Class E amplifier: the design equations from zero-voltage, zero-slope switching

1. Circuit, conventions and premises

I want the component values for which a switch with a capacitor across it converts dc power into sinusoidal power without dissipating any. I also want the voltage and current that the switch then has to withstand.

Four elements meet at the switch node, whose voltage against ground I call v. A choke connects the node to a supply of voltage V_dd > 0. The switch connects it to ground. A capacitor C lies in parallel with the switch and includes the switch's own output capacitance. A series branch, made of an inductor L, a capacitor C_s and the load resistance R, runs from the node to ground.

I measure time by the phase θ = ωt, where ω = 2πf₀ and f₀ is the switching frequency. A prime means d/dθ, and ⟨ ⟩ is the average over one period. A sinusoid of complex amplitude U is Re(U exp(jθ)), with j² = −1, so that a positive reactance is inductive. Amplitudes are peak values. The choke current counts as positive into the node, and the other three currents count as positive out of it.

My premises are these.

(a) The circuit is in a periodic steady state, with period 2π in θ.

(b) The switch is open for 0 < θ < π and closed for π < θ < 2π. Open, it carries no current; closed, it has no voltage across it. It changes state instantaneously.

(c) The choke has no resistance and is so large that its current is a constant, I.

(d) The series branch carries a sinusoidal current i_o of frequency f₀ and no current at dc or at the harmonics. Its impedance at f₀ is R + jX, with R > 0, where X = ωL − 1/(ωC_s) is the excess reactance left over from series resonance.

(e) All capacitors and inductors are linear and lossless.

The design equations hold for the circuit defined by (a) to (e). In section 9 I show that the solution is consistent with (c) and (d) in the limit of large inductances.

2. The circuit equations

I write the load current with two unknown coefficients,

i_o = A sin θ + B cos θ,  (1)

so that its amplitude is I_m = √(A² + B²). Using A and B in place of an amplitude and a phase keeps every equation linear.

By Kirchhoff's current law, the difference I − i_o flows into the switch and the capacitor C together. While the switch is closed, v stays at zero, the capacitor carries nothing, and the switch takes the whole difference. While the switch is open, the capacitor takes it:

ωC v′ = I − A sin θ − B cos θ,  0 < θ < π.  (2)

The closed switch has left the capacitor empty, and a finite current cannot change its voltage in a jump, so v(0) = 0. Integrating (2) from 0 to θ gives

ωC v = Iθ + A(cos θ − 1) − B sin θ,  0 < θ < π,  (3)

with v = 0 for the rest of the period.

Two more relations tie v to the rest of the circuit. The voltage across the choke is the time derivative of its flux, which is periodic by (a), so that voltage averages to zero:

⟨v⟩ = V_dd.  (4)

The fundamental Fourier component of v, which I call v₁, drives i_o through the impedance R + jX. Multiplying a complex amplitude by j is the same as differentiating the sinusoid with respect to θ, and therefore

v₁ = R i_o + X i_o′.  (5)

Equation (5) contains two conditions, one for the sine and one for the cosine. With (4) that makes three linear equations for I, A and B, whatever the values of C and X.

3. The energy balance and the two switching conditions

Before choosing C and X, I work out where the power goes. I average the product v(I − i_o) over a period in two ways.

First I take its two terms separately. By (4), ⟨vI⟩ = V_dd I. Since i_o is orthogonal to the dc part and to the harmonics of v, I have ⟨v i_o⟩ = ⟨v₁ i_o⟩. By (5) this equals R⟨i_o²⟩ + X⟨i_o i_o′⟩. The last average is that of the derivative of the periodic function i_o²/2, so it vanishes, and the power delivered to the load is

P = ⟨v i_o⟩ = R I_m²/2.

Second, I use (2). The product v(I − i_o) is zero while the switch is closed and equals ωC v v′ while it is open. Its average is then ωC v(π)²/(4π), where v(π) is the voltage just before closing. Equating the two results and putting ω = 2πf₀,

V_dd I = R I_m²/2 + f₀ · C v(π)²/2.  (6)

The last term is the energy stored in C at the moment of closing, lost in the switch once per period. All of the supply power reaches the load if and only if this term vanishes. That is the zero-voltage condition,

v(π) = 0.  (7)

For given V_dd, R and ω I have two quantities to choose, C and X, and (7) is one condition. The second condition, which together with (7) defines class E operation here, is that the voltage arrives at zero with zero slope:

v′(π) = 0.  (8)

Its meaning follows from (2). The current I − i_o is continuous in time, and at θ = π it passes from the capacitor to the switch. Condition (8) makes it zero at that instant, so the switch current starts from zero without a step.

4. The waveforms fixed by the two conditions

At θ = π, equation (3) gives ωC v(π) = 2(πI/2 − A), and equation (2) gives ωC v′(π) = I + B. Conditions (7) and (8) therefore require

A = πI/2,  B = −I.  (9)

The load current is

i_o = I[(π/2) sin θ − cos θ] = I_m sin(θ + φ),  (10)

with I_m cos φ = πI/2 and I_m sin φ = −I. I find below that I is positive, so

I_m = I √(π² + 4)/2 = 1.862 I,  φ = −arctan(2/π) = −32.48°.  (11)

Putting (9) into (3), I get the voltage during the open half period:

v = (I/(ωC)) g(θ),  g(θ) = θ + (π/2)(cos θ − 1) + sin θ.  (12)

The current shared by switch and capacitor is, over the whole period,

I − i_o = I w(θ),  w(θ) = 1 + cos θ − (π/2) sin θ,  (13)

and w = g′. Direct substitution gives g(0) = 0, g(π) = 0, w(π) = 0 and w(0) = 2. The first three values are the empty capacitor and the two switching conditions. The fourth says that the switch opens on a current 2I, which the capacitor takes over.

No component value appears in g or w. The two conditions have fixed the shapes of the waveforms, and (4) and (5) remain to fix their scale and the components.

5. The dc condition

I integrate g term by term over the open half period. The term θ gives π²/2. The term (π/2) cos θ gives zero. The constant −π/2 gives −π²/2, and sin θ gives 2. The sum is

∫ g dθ = 2  (from 0 to π).

Since v is zero in the other half period, ⟨v⟩ = (I/(ωC)) · 2/(2π), and (4) becomes

I = π ωC V_dd.  (14)

This is positive, as (11) needed. Inserting it in (12) gives the voltage in terms of the supply alone:

v = π V_dd g(θ),  0 < θ < π.  (15)

6. The condition at the fundamental

I write v₁ = a cos θ + b sin θ. The Fourier coefficient a is 1/π times the integral of v cos θ over a period, and b is the same with sin θ. The factor 1/π cancels the π in (15), which leaves

a = V_dd ∫ g cos θ dθ,  b = V_dd ∫ g sin θ dθ,

both taken from 0 to π. On that interval the integrals I need are

∫ θ cos θ dθ = −2,  ∫ θ sin θ dθ = π,
∫ cos θ dθ = 0,  ∫ sin θ dθ = 2,
∫ cos² θ dθ = ∫ sin² θ dθ = π/2,  ∫ sin θ cos θ dθ = 0,

the first two by parts. In a, the term θ of g contributes −2, the term (π/2) cos θ contributes π²/4, and the other two contribute nothing. In b, the term θ contributes π, the constant contributes −π, and sin θ contributes π/2. Thus

a = (π²/4 − 2) V_dd,  b = (π/2) V_dd.  (16)

For the right side of (5) I differentiate (10), which gives i_o′ = I[(π/2) cos θ + sin θ]. Matching the sine terms and then the cosine terms,

I[(π/2) R + X] = (π/2) V_dd,  (17)

I[−R + (π/2) X] = (π²/4 − 2) V_dd.  (18)

To eliminate X, I multiply (17) by π/2 and subtract (18). The terms (π²/4)V_dd cancel on the right:

I R (π²/4 + 1) = 2 V_dd.  (19)

To eliminate R, I multiply (18) by π/2 and add (17). The right side is (π³/8 − π + π/2)V_dd, so

I X (π²/4 + 1) = π(π² − 4) V_dd/8.  (20)

7. The design equations

Equation (19) gives the supply current,

I = 8 V_dd/((π² + 4) R).  (21)

The supply therefore sees a resistance V_dd/I = (π² + 4)R/8 = 1.734 R. Equating (21) with (14) and cancelling V_dd gives the shunt capacitance:

ωCR = 8/(π(π² + 4)) = 0.1836.  (22)

Dividing (20) by (19) gives the excess reactance:

X = π(π² − 4) R/16 = 1.152 R.  (23)

It is positive. The series branch has to be inductive at f₀, with its current lagging v₁ by arctan(X/R) = 49.05°. A branch tuned to resonance, X = 0, cannot meet both switching conditions under my premises.

From (11) and (21), the amplitude of the voltage across the load is

R I_m = 4 V_dd/√(π² + 4) = 1.074 V_dd.  (24)

The load power is the square of this divided by 2R:

P = 8 V_dd²/((π² + 4) R) = 0.5768 V_dd²/R.  (25)

Multiplying (21) by V_dd gives the same expression for the supply power. So P = V_dd I, as (6) demands when v(π) = 0, and the ratio of load power to supply power is one.

So far I have shown that (22) and (23) are necessary. I still need to show that a circuit built with these values has the class E waveform as its steady state. The waveform (15), with the currents (10) and (21), satisfies (3), (4) and (5), so it is one steady state. Suppose there were a second. The equations are linear, so the difference of the two would solve them with V_dd = 0, and it would obey the balance (6) with zero on the left. Both terms on the right are non-negative, so each would vanish. The first gives A = B = 0 for the difference. Equation (3) then reduces to ωC v(π) = πI, and the vanishing of the second term gives I = 0 as well. The difference is zero, the steady state is unique, and (22) and (23) are sufficient.

Neither (22) nor (23) contains V_dd. A change of supply voltage therefore preserves both switching conditions and scales the steady-state load amplitude in proportion, by (24).

8. What the switch has to withstand

To find the peak voltage I factor w with the half-angle formulas:

w(θ) = 2 cos(θ/2) [cos(θ/2) − (π/2) sin(θ/2)].  (26)

For 0 < θ < π the factor cos(θ/2) is positive, and the bracket falls monotonically from 1 to −π/2. So g rises from zero to a single maximum and falls back to zero, and v is positive throughout the open interval. The maximum lies where the bracket vanishes:

tan(θ_p/2) = 2/π,  θ_p = 2 arctan(2/π) = 64.96°.

With τ = tan(θ_p/2), I have sin θ_p = 2τ/(1 + τ²) and cos θ_p − 1 = −2τ²/(1 + τ²). Because (π/2)τ = 1, the second and third terms of g in (12) cancel, and g(θ_p) = θ_p. By (15),

V_pk = 2π arctan(2/π) V_dd = 3.56 V_dd.  (27)

For π < θ < 2π the switch carries I w(θ). There both cos(θ/2) and the bracket in (26) are negative, so the current is positive. The switch thus has to block one polarity of voltage and conduct in one direction. Its current I − I_m sin(θ + φ) is largest at θ = 3π/2 − φ, which lies inside the closed interval, and there

I_pk = I + I_m = (1 + √(π² + 4)/2) I = 2.86 I.  (28)

For the rms switch current I integrate w² from π to 2π. The three squares give π, π/2 and π³/8. The cross term −π sin θ gives 2π, and the other two cross terms give zero. Dividing the sum by the full period 2π and taking the root,

I_rms = (I/2) √(π²/4 + 7) = 1.54 I.  (29)

Since P = V_dd I, equations (27) and (28) combine to P = 0.0981 V_pk I_pk. A switch with given voltage and current limits can deliver at most this fraction of their product.

The phase θ runs through one period in the plot, which shows the switch voltage (15) in units of V_dd and the current (13) in units of I, carried first by the capacitor and then by the switch. The voltage peaks at 3.56 V_dd where the capacitor current changes sign, and it reaches zero with zero slope at θ = π. The switch current then starts from zero, peaks at 2.86 I and has fallen to 2I when the switch opens again, so the switch never has voltage and current at the same time.

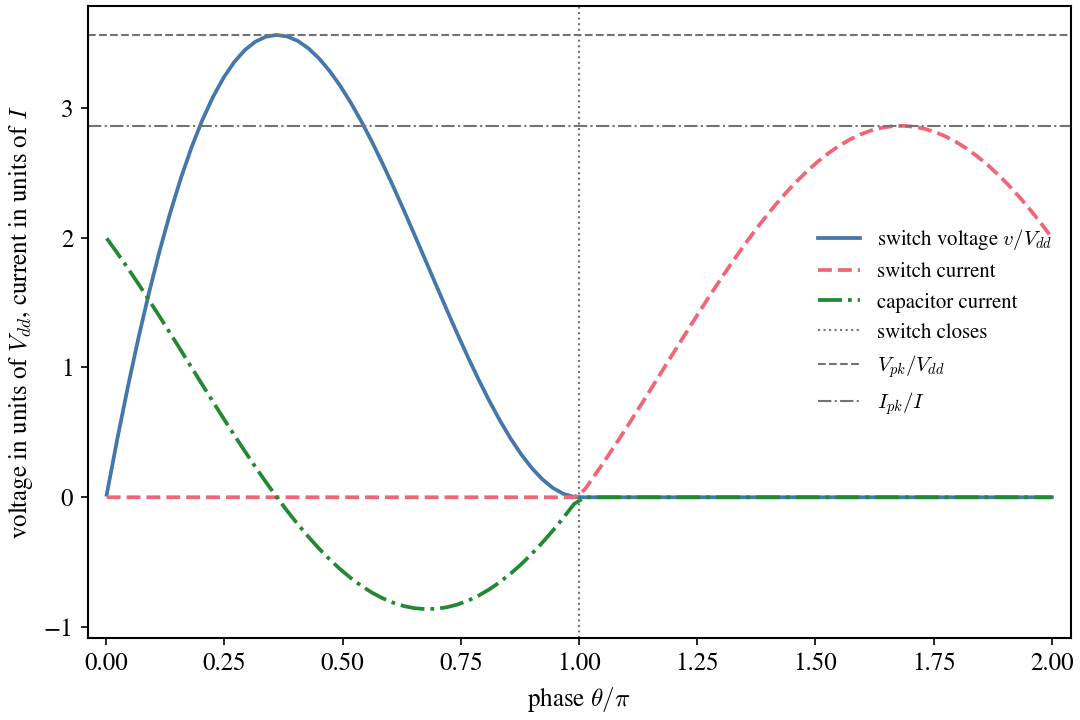

There is also a limit on frequency. Putting I = P/V_dd in (14) gives

C = P/(π ω V_dd²).  (30)

If the switch has a linear output capacitance C_out of its own, C cannot be smaller than C_out. At given power and supply voltage, the design can then be realised for

f₀ ≤ f_max = P/(2π² C_out V_dd²).  (31)

9. The two large inductances

Premises (c) and (d) describe limits. To see what they ask of the inductors, I apply the waveform (15) to a finite choke and to a finite series branch and calculate the unwanted currents it would drive.

For a choke of inductance L_ch, the current obeys ωL_ch i′ = V_dd − v. It falls while v exceeds V_dd and rises during the rest of the period. Since g has a single maximum, πg = 1 has two roots, θ₁ = 0.171 and θ₂ = 2.44 in radians, which I find numerically. The peak-to-peak ripple is the fall between them:

Δi = κ V_dd/(ωL_ch),  κ = ∫ (πg − 1) dθ = 3.68  (from θ₁ to θ₂).  (32)

The ratio Δi/I tends to zero as ωL_ch/R grows, which is premise (c).

For the series branch I need the harmonics of v. The complex amplitude of the nth harmonic is V_n = V_dd F_n, with F_n = ∫ g exp(−jnθ) dθ from 0 to π. Differentiating (12) twice shows that g″ + g = θ − π/2. I multiply this by exp(−jnθ) and integrate from 0 to π. Two integrations by parts, with g(0) = g(π) = g′(π) = 0 and g′(0) = 2, turn the g″ term into −2 − n²F_n. The right side integrates to jπ/n for even n and to −2/n² for odd n. For n ≥ 2, therefore,

F_n = −(2 + jπ/n)/(n² − 1) for even n,  F_n = −2/n² for odd n.  (33)

I define Q = ωL/R. The definition of X then fixes the series capacitor,

1/(ωC_s) = QR − X,  (34)

which requires Q > X/R. At the nth harmonic the branch has the reactance

X_n = nωL − 1/(nωC_s) = (n − 1/n) QR + X/n.

The harmonic current |V_n|/√(R² + X_n²) is smaller than |V_n|/((n − 1/n)QR). By (33) the sum of these bounds over n ≥ 2 converges, so the total harmonic current tends to zero at least as fast as 1/Q. That is premise (d). For the second harmonic, |V₂| = V_dd √(π² + 16)/6, and with (24) its current relative to the fundamental is

h₂ = √((π²/16 + 1)(π²/4 + 1)) / (3 √(1 + (3Q/2 + X/(2R))²)).  (35)

10. Numerical illustration: a CMOS Bluetooth transmitter

I take the output stage of a CMOS Bluetooth transmitter at f₀ = 2.4 GHz, which is to deliver P = 20 mW from a supply of V_dd = 0.9 V. I model the transistor as the switch of premise (b), with an assumed linear output capacitance C_out = 0.3 pF and an assumed voltage limit of 3.5 V. For the passive elements I assume Q = 10 and L_ch = 100 nH. These four parameters are round values of a model, and the results that depend on them belong to that model.

Equation (25), solved for the load resistance, gives R = 23.4 Ω. From (22) the shunt capacitance is C = 0.521 pF. The transistor supplies C_out of this, so I add a capacitor of 0.221 pF. By (31), the transistor's capacitance would make up the whole of C at f_max = 4.17 GHz, which lies above the operating frequency.

From (23) the excess reactance is X = 26.9 Ω, the reactance of 1.79 nH at f₀. The assumed Q makes the whole series inductance L = QR/ω = 15.5 nH, and (34) gives C_s = 0.321 pF. Applied to these finite elements, the ideal waveform would drive a second-harmonic current of 5.1 percent of the fundamental, by (35), and a peak-to-peak choke ripple of 9.9 percent of the supply current, by (32).

For the ideal stage, in the large-inductance limit of premises (c) and (d), the supply current from (21) is I = 22.2 mA. The load current has an amplitude of 41.4 mA and the load voltage an amplitude of 0.967 V. By (28) and (29), the switch carries a peak current of 63.6 mA and an rms current of 34.2 mA.

In each period the switch is open for 208 ps. For the ideal waveform of premises (c) and (d), its voltage peaks 75.2 ps after it opens, at V_pk = 3.21 V by (27), and then returns to zero with zero slope at the instant of closing. This peak is below the assumed limit of 3.5 V. With the same R, C and X, the supply of the ideal stage can be raised to 0.983 V before the peak reaches that limit, and the ideal stage then delivers 23.8 mW.